A one-dimensional model atom with four electrons has Hartree–Fock levels at energies $\varepsilon$. Two lie below a chosen energy $\mu$ and are filled; the third lies above it and is empty. Can an integral tell filled from empty without ever touching a level? Each level contributes a term $1/(z-\varepsilon)$ to the Green's function, which blows up at $z=\varepsilon$. So start at $\mu$ and move straight up into the complex plane, $z=\mu+i\omega$. With $\xi=\varepsilon-\mu$, the term becomes $1/(i\omega-\xi)$.

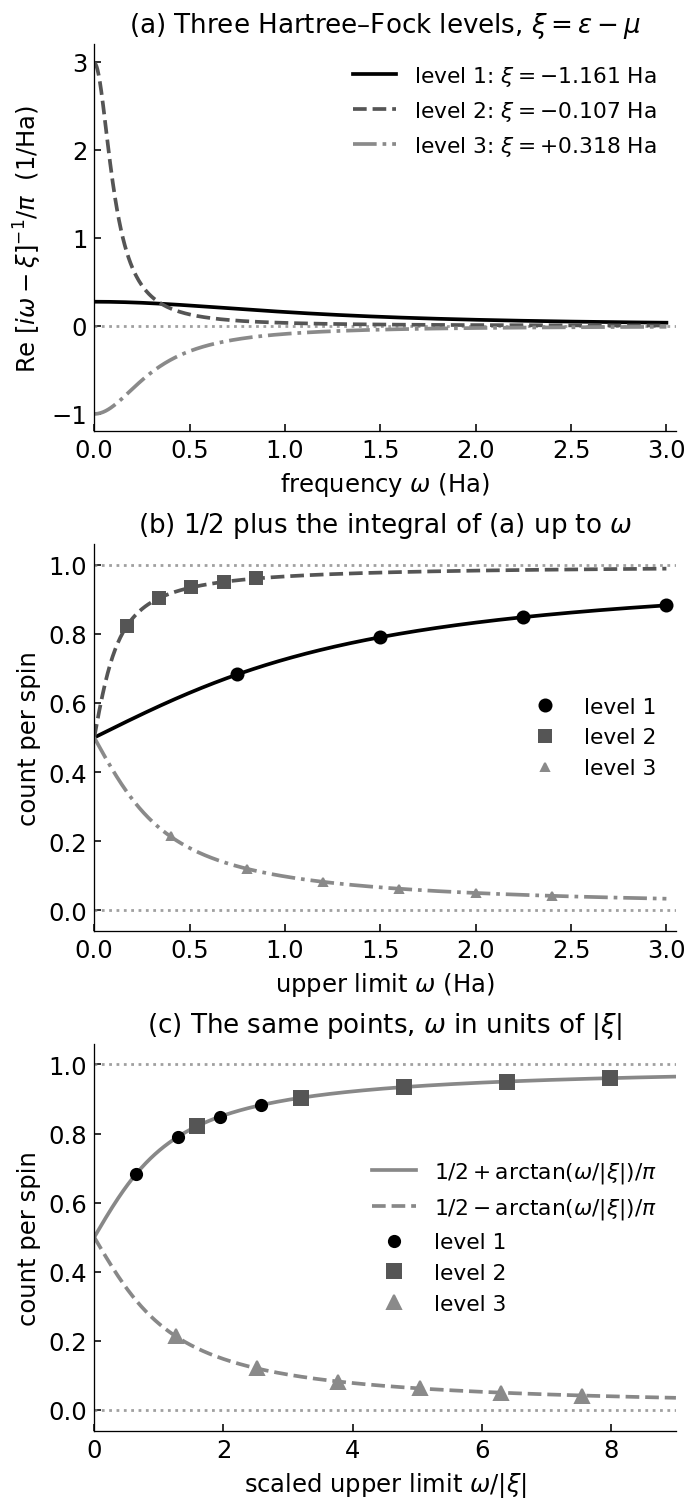

**Panel (a): the sign tells the side.** Multiplying top and bottom by the complex conjugate gives

$$\mathrm{Re}\,\frac{1}{i\omega-\xi}=-\frac{\xi}{\omega^2+\xi^2}.$$

Levels below $\mu$ give positive curves, and the level above gives a negative one. The distance $|\xi|$ sets the shape: the starting height is $1/(\pi|\xi|)$, and half of it is left at $\omega=|\xi|$. Check this on the dash-dotted curve: find where it has climbed halfway to zero, and compare that frequency with the legend. A near level gives a tall, narrow curve, a distant one a low, broad curve.

**Panel (b): the area forgets the distance.** Height goes as $1/|\xi|$ and width as $|\xi|$, so every curve encloses the same area apart from its sign. Geometry gives its size. Seen from the level, the climb from $\mu$ to $\mu+i\omega$ sweeps out the angle $\arctan(\omega/|\xi|)$, and the area collected is this angle divided by $\pi$. An endless climb sweeps a quarter turn, $\pi/2$, however far away the level is. The area is therefore $\pm\tfrac12$, and adding $\tfrac12$ makes the final count 1 or 0.

The slopes in (b) are the heights in (a). Where the solid and dashed curves cross in (a), their counts in (b) grow equally fast, so the gap between them is widest there. Beyond that frequency, level 1 catches up.

**Panel (c): only the ratio matters.** The angle depends on $\omega/|\xi|$ alone, so in this unit the points of both filled levels fall on one curve, and those of the empty level on its mirror image. At a scaled limit of 1 the angle is $\pi/4$; read there how much of the way from $\tfrac12$ to the final count has been covered.

The curve also shows what an accurate count costs. For large $\omega$, the part still missing from a filled level is about $|\xi|/(\pi\omega)$. To bring it down to 0.01, level 2 needs

$$\omega\approx\frac{0.107}{0.01\,\pi}\approx3.4\ \text{Ha},$$

while level 1 needs about 37 Ha, far beyond the right edge of (b). The deepest level, the one whose filling is least in doubt, is the slowest to be counted.